Precision of etch per cycle under white noise and random-walk drift

1. Premises and conventions

A film is etched in N ≥ 1 cycles. A signal y is read once before the first cycle and once at the end of each cycle. This gives N + 1 readings y₀, y₁, …, y_N.

P1. Each cycle removes the same thickness h. The signal is linear in the removed thickness, with a known gain G > 0, so its slope per cycle is b = Gh. With an unknown offset A,

yₙ = A + bn + eₙ + Wₙ,  n = 0, …, N.  (1)

P2. The reading errors eₙ are white noise: they have zero mean and variance s², and different readings are uncorrelated.

P3. The drift Wₙ is a random walk: W₀ = 0 and Wₙ = η₁ + … + ηₙ. The steps ηₖ have zero mean and variance q, and different steps are uncorrelated. Thus Wₙ has variance nq.

P4. Every eₙ is uncorrelated with every ηₖ.

P5. An estimator b̂ of the slope is a linear combination of the readings with fixed weights, unbiased for every A and b. "Optimal" means of least variance within this class.

No form of the probability distributions is assumed. Angle brackets denote the mean over repeated records. Σₙ runs over n = 0, …, N and Σₖ over k = 1, …, N. The abbreviation M = N + 1 is used where it shortens a formula. If b̂ has variance V, the etch per cycle ĥ = b̂/G has standard deviation σ = √V/G.

2. Variance of a general estimator

Write b̂ = Σₙ gₙyₙ. By (1), P2 and P3, its mean is A Σₙ gₙ + b Σₙ n gₙ. This equals b for every A and b if and only if

Σₙ gₙ = 0,  Σₙ n gₙ = 1.  (2)

The reading errors are uncorrelated from reading to reading, while the drift is uncorrelated from increment to increment. So express the same estimator through the increments dₖ = yₖ − yₖ₋₁ as well. Define

pₖ = gₖ + gₖ₊₁ + … + g_N,  p₀ = p_M = 0.

The value p₀ = 0 agrees with the first condition in (2). Insert yₙ = y₀ + d₁ + … + dₙ into b̂. The term in y₀ vanishes by that condition, and dₖ collects the weights of all readings with n ≥ k. In the sum of the pₖ each gₙ occurs n times, so the second condition makes this sum 1:

b̂ = Σₖ pₖdₖ,  Σₖ pₖ = 1,  gₙ = pₙ − pₙ₊₁.  (3)

Conversely, any N numbers pₖ with sum 1 give, through (3), weights gₙ that satisfy (2). The estimators of P5 are therefore the weighted means of the N single-cycle increments.

Now insert (1). The offset drops out, the linear term gives b, and the same regrouping turns Σₙ gₙWₙ into Σₖ pₖηₖ:

b̂ − b = Σₙ gₙeₙ + Σₖ pₖηₖ.

By P2 to P4 all terms on the right are mutually uncorrelated. Their variances add:

V = s² Σₙ gₙ² + q Σₖ pₖ².  (4)

The zero mean of the steps in P3 is needed. If each step had a mean μ, every estimator would be shifted by μ Σₖ pₖ = μ. A steady drift enters (1) in the same way as etching, and the record cannot separate the two.

3. The endpoint estimator

Take b̂_E = (y_N − y₀)/N. Its reading weights are g₀ = −1/N and g_N = 1/N, with zeros between. Its increment weights are all equal, pₖ = 1/N. Then Σₙ gₙ² = 2/N² and Σₖ pₖ² = 1/N, and (4) gives

V_E = 2s²/N² + q/N.  (5)

4. Ordinary least squares under white noise

Ordinary least squares minimises Σₙ (yₙ − A′ − b′(n − N/2))² over A′ and b′. The cycle index has been centred, so Σₙ (n − N/2) = 0 and the two normal equations decouple. They give A′ = ȳ, the mean reading, and the slope

b̂_L = Σₙ (n − N/2) yₙ / S,  gₙ = (n − N/2)/S.  (6)

Here S is the sum of squares of the centred index. From Σₙ n² = N(N + 1)(2N + 1)/6,

S = Σₙ (n − N/2)² = N(N + 1)(2N + 1)/6 − (N + 1)N²/4 = N(N + 1)(N + 2)/12.

The weights (6) sum to zero, and Σₙ n gₙ = Σₙ (n − N/2) gₙ = S/S = 1. So (2) holds. Their squares sum to S/S² = 1/S. For q = 0, (4) becomes

V_L = s²/S = 12s²/[N(N + 1)(N + 2)].  (7)

This is the optimum for white noise. To prove it, write any other admissible set of weights as gₙ + δₙ, with gₙ from (6). By (2), Σₙ δₙ = 0 and Σₙ n δₙ = 0. Since gₙ is linear in n, the cross term Σₙ gₙδₙ vanishes, and

Σₙ (gₙ + δₙ)² = 1/S + Σₙ δₙ² ≥ 1/S.

Equality requires all δₙ = 0. Dividing (5) by (7), still at q = 0,

V_E/V_L = (N + 1)(N + 2)/(6N) = 1 + (N − 1)(N − 2)/(6N).  (8)

For N = 1 and N = 2 the two estimators have the same weights. For larger N least squares is better, and the ratio grows as N/6. At large N its standard deviation falls as N^(−3/2), that of the endpoint estimator as 1/N.

5. Pure random-walk drift

Put s = 0. Then (4) reads V = q Σₖ pₖ². Expand the squares about 1/N and use Σₖ (pₖ − 1/N) = 0:

Σₖ pₖ² = 1/N + Σₖ (pₖ − 1/N)² ≥ 1/N.  (9)

Equality requires pₖ = 1/N for all k. Hence the endpoint estimator is optimal, with variance q/N. The increments dₖ = b + ηₖ are here uncorrelated and of equal variance, and in their plain mean all interior readings cancel.

To find what least squares gives for the same record, first obtain its increment weights. The sum of n − N/2 from n = k to N is an arithmetic series of M − k terms with mean k/2. Hence

pₖ = k(M − k)/(2S) = 6k(M − k)/[M(M² − 1)],  (10)

where N(N + 1)(N + 2) = M(M² − 1) was used. These weights form a parabola. Increments in the middle of the record count more than those near its ends.

The sum of their squares needs three power sums over k = 1, …, M − 1:

Σₖ k² = M³/3 − M²/2 + M/6,
Σₖ k³ = M⁴/4 − M³/2 + M²/4,
Σₖ k⁴ = M⁵/5 − M⁴/2 + M³/3 − M/30.

Combine them as M² Σₖ k² − 2M Σₖ k³ + Σₖ k⁴. The coefficient of M⁵ is 1/3 − 1/2 + 1/5 = 1/30. The terms in M⁴ and M³ cancel. What remains is

Σₖ k²(M − k)² = (M⁵ − M)/30 = M(M² − 1)(M² + 1)/30.

Multiply by 36q/[M(M² − 1)]² and return to N. For s = 0,

V_L = 6q(M² + 1)/[5M(M² − 1)] = 6q(N² + 2N + 2)/[5N(N + 1)(N + 2)].  (11)

At large N this tends to 6q/(5N). Its ratio to the optimum q/N is

V_L/V_E = 1 + (N − 1)(N − 2)/[5(N + 1)(N + 2)].  (12)

The ratio equals 1 for N = 1 and N = 2, stays below 6/5 for every N, and approaches 6/5. In standard deviation the limiting excess is √(6/5) − 1, or 9.5 percent. The penalty (12) for using least squares on a random walk is thus bounded, whereas the penalty (8) for using the endpoints on white noise grows without bound.

6. Both kinds of noise: the crossover

Let s > 0 and q > 0. By (4) the two contributions add for any fixed weights. Equation (5) already contains both. For least squares, (7) and (11) combine to

V_L = [s² + q(N² + 2N + 2)/10]/S.  (13)

Subtract (13) from (5). By (8) the white-noise parts differ by 2s²(N − 1)(N − 2)/[N²(N + 1)(N + 2)]. By (12) the drift parts differ by −q(N − 1)(N − 2)/[5N(N + 1)(N + 2)]. The common factor comes out:

V_E − V_L = (2s²/N − q/5) · (N − 1)(N − 2)/[N(N + 1)(N + 2)].  (14)

For N ≥ 3 the second factor is positive, so the first decides the sign. It vanishes at

N× = 10s²/q.  (15)

Among records with N ≥ 3, least squares is the more precise of the two for N < N× and the endpoint estimator for N > N×. At the crossover the variance Nq accumulated by the drift is ten times the variance of one reading error.

7. Both kinds of noise: the optimal weights

By (3) and (4) the variance is a positive definite quadratic form in the increment weights:

V(p) = q Σₖ pₖ² + s² Σₙ (pₙ − pₙ₊₁)²,  p₀ = p_M = 0.

Minimise it under Σₖ pₖ = 1, with a Lagrange multiplier 2λ. Setting the derivative with respect to each pₖ to zero gives

q pₖ + s²(2pₖ − pₖ₋₁ − pₖ₊₁) = λ,  k = 1, …, N.  (16)

A solution of (16) is the minimum. For a change δₖ with Σₖ δₖ = 0, the term linear in the change is 2λ Σₖ δₖ = 0, and the quadratic term is V(δ), which is positive unless the change vanishes.

The multiplier is the minimum variance itself. Multiply (16) by pₖ and sum over k. Because p₀ = p_M = 0, summation by parts turns Σₖ pₖ(2pₖ − pₖ₋₁ − pₖ₊₁) into Σₙ (pₙ − pₙ₊₁)². The left side becomes V and the right side λ. So V_min = λ.

Equation (16) is a linear difference equation with the constant particular solution λ/q. The homogeneous equation is solved by exp(±κk), provided q + 2s²(1 − cosh κ) = 0, that is

2 sinh(κ/2) = √q/s,  κ > 0.  (17)

The conditions p₀ = p_M = 0 are symmetric about k = M/2 and select the hyperbolic cosine centred there:

pₖ = (λ/q) [1 − cosh(κ(k − M/2))/cosh(κM/2)].  (18)

The ratio of hyperbolic cosines equals [exp(−κk) + exp(−κ(M − k))]/[1 + exp(−κM)]. For κM ≫ 1 the weights are therefore flat in the interior and fall to zero over about 1/κ cycles at each end.

It remains to normalise. Summing two geometric series gives

Σₖ cosh(κ(k − M/2)) = sinh(κN/2)/sinh(κ/2).

With N = M − 1, the numerator is sinh(κM/2) cosh(κ/2) − cosh(κM/2) sinh(κ/2). The sum divided by cosh(κM/2) is then coth(κ/2) tanh(κM/2) − 1. The condition Σₖ pₖ = 1 fixes λ:

V_min = q/[M − coth(κ/2) tanh(κM/2)].  (19)

Three limits follow.

(a) q → 0 at fixed s and N. Put x = κ/2, which tends to zero. The expansions coth x = 1/x + x/3 + … and tanh Mx = Mx − M³x³/3 + … make the denominator M(M² − 1)x²/3 to leading order. By (17) the numerator is 4s²x² to leading order. So V_min → 12s²/[M(M² − 1)], which is (7).

(b) s → 0 at fixed q and N. Now κ → ∞, both hyperbolic factors tend to 1, and V_min → q/(M − 1) = q/N, the optimum of section 5.

(c) N → ∞ at fixed s and q. The hyperbolic factors stay bounded, so N V_min → q. By (5) and (13), N V_E → q and N V_L → 6q/5. With any q > 0 the endpoint estimator approaches the optimum in long records, while least squares stays above it by the factor 6/5 in variance.

By (4) and (9), every estimator of P5 has V ≥ q/N, whatever the value of s. Reducing the reading noise cannot bring the standard deviation of the etch per cycle below √(q/N)/G.

8. The error estimated from the residuals

Let N ≥ 2, and let R be the sum of squared residuals of the least-squares line. Define

V_fit = R/[(N − 1)S].

We show that this is an unbiased estimate of V_L for q = 0, and too small on average for q > 0.

Write uₙ = eₙ + Wₙ, with average ū over the record. The part A + bn of (1) is fitted without residual, so the residuals are uₙ − ū − (b̂_L − b)(n − N/2). Square and sum them. By (6), Σₙ (n − N/2)uₙ = S(b̂_L − b), which leaves

R = Σₙ (uₙ − ū)² − S(b̂_L − b)².

The first term equals 1/M times the sum of (uₙ − uₘ)² over all pairs m < n. There are M − k pairs at separation k, each with mean square 2s² + kq. Since Σₖ (M − k) = MN/2 and Σₖ k(M − k) = MN(N + 2)/6, the first term has the mean Ns² + qN(N + 2)/6. The second term has the mean S V_L, known from (13). Subtracting,

⟨R⟩ = (N − 1)[s² + q(N + 3)/15],  (20)

⟨V_fit⟩ = [s² + q(N + 3)/15]/S.  (21)

Comparison with (13) gives V_L − ⟨V_fit⟩ = qN(3N + 4)/(30S). This is zero for q = 0 and positive otherwise. For q > 0 the ratio V_L/⟨V_fit⟩ grows as 3N/2 at large N. Drift thus costs the least-squares slope a bounded factor in variance against the optimum, but makes the error estimated from its residuals too small by an unbounded factor.

9. Illustration: microbalance record of ZnO etching

A ZnO film on a quartz microbalance is etched cycle by cycle, and the signal y is the resonance frequency. Wurtzite ZnO has the lattice constants a = 3.25 Å and c = 5.207 Å (compiled room-temperature values, listed in arXiv:1206.3780). The hexagonal cell has the volume (√3/2)a²c and holds two formula units. With atomic masses of 65.38 amu for Zn and 15.999 amu for O, the density is ρ = 5.67 g/cm³. The film is assumed to have this density.

The balance and the process are a model with the following assumed parameters, and the results are those of this model.

- The frequency rises linearly with the mass removed per area, with an assumed sensitivity C = 8.0 × 10⁷ Hz cm²/g.
- The assumed etch per cycle is h = 50 pm.
- The assumed white noise of one reading is s = 0.2 Hz.
- The crystal temperature performs a random walk with an assumed root-mean-square step σ_T = 0.02 K per cycle.
- The frequency follows the temperature linearly, with an assumed coefficient γ = 5 Hz/K.

The gain is G = Cρ = 45.4 Hz/nm, and one cycle shifts the frequency by b = 2.27 Hz. The drift step is √q = γσ_T = 0.10 Hz. In thickness, the reading noise is s/G = 4.41 pm and the drift step is √q/G = 2.20 pm. The ratio q/s² = 0.25 puts the crossover (15) at N× = 40 cycles. By (17) the optimal weights taper over 1/κ = 2.02 cycles.

The table gives standard deviations of the etch per cycle in pm. The columns σ_E, σ_L and σ_min are √V/G from (5), (13) and (19). The last column is σ_fit = √⟨V_fit⟩/G from (21). The film is taken thicker than the 50 nm removed in the longest record.

N | σ_E | σ_L | σ_min | σ_fit
10 | 0.935 | 0.845 | 0.838 | 0.463
40 | 0.382 | 0.382 | 0.363 | 0.0762
200 | 0.159 | 0.170 | 0.157 | 0.0112
1000 | 0.0699 | 0.0763 | 0.0698 | 0.00203

At N = 10 least squares is more precise than the endpoints. At N = 40 the two are equal, and both lie 5.2 percent above the optimum. In the two longer records the endpoints are more precise. At N = 1000 the endpoint estimator exceeds the optimal standard deviation by 0.24 percent and least squares exceeds it by 9.3 percent. In that record σ_fit understates the true standard deviation of the least-squares result by a factor of 37.6.

The crossing at N× = 40 cycles is where the better of the two simple estimators lies furthest above the optimum. The figure shows this through the excess of σ_E and σ_L over σ_min, plotted against N at fixed q/s² = 0.25. The excess of the endpoint estimator peaks in short records and then falls towards zero, while that of least squares rises towards its limit of 9.5 percent.

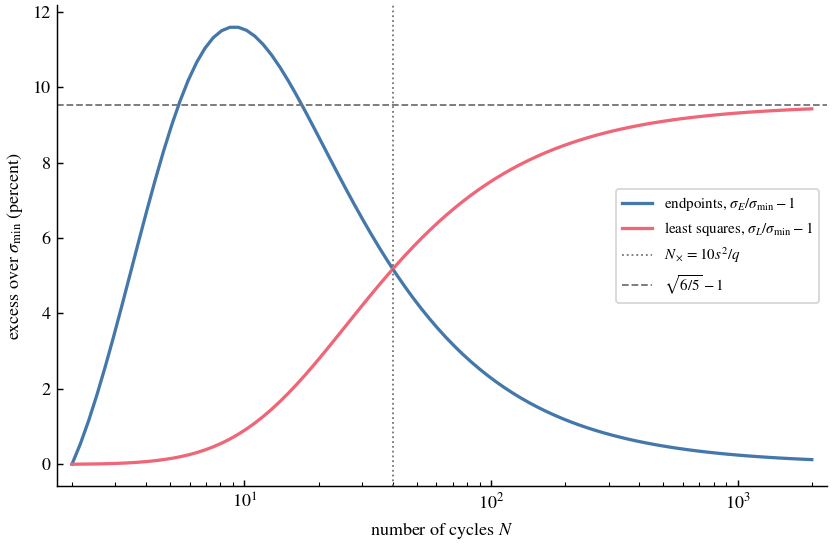

Finally, require a standard deviation of 0.25 pm, which is 0.50 percent of the etch per cycle. Solving (19), (5) and (13) for N and rounding up gives 81 cycles with the optimal weights, 85 cycles with the endpoints and 93 cycles with ordinary least squares.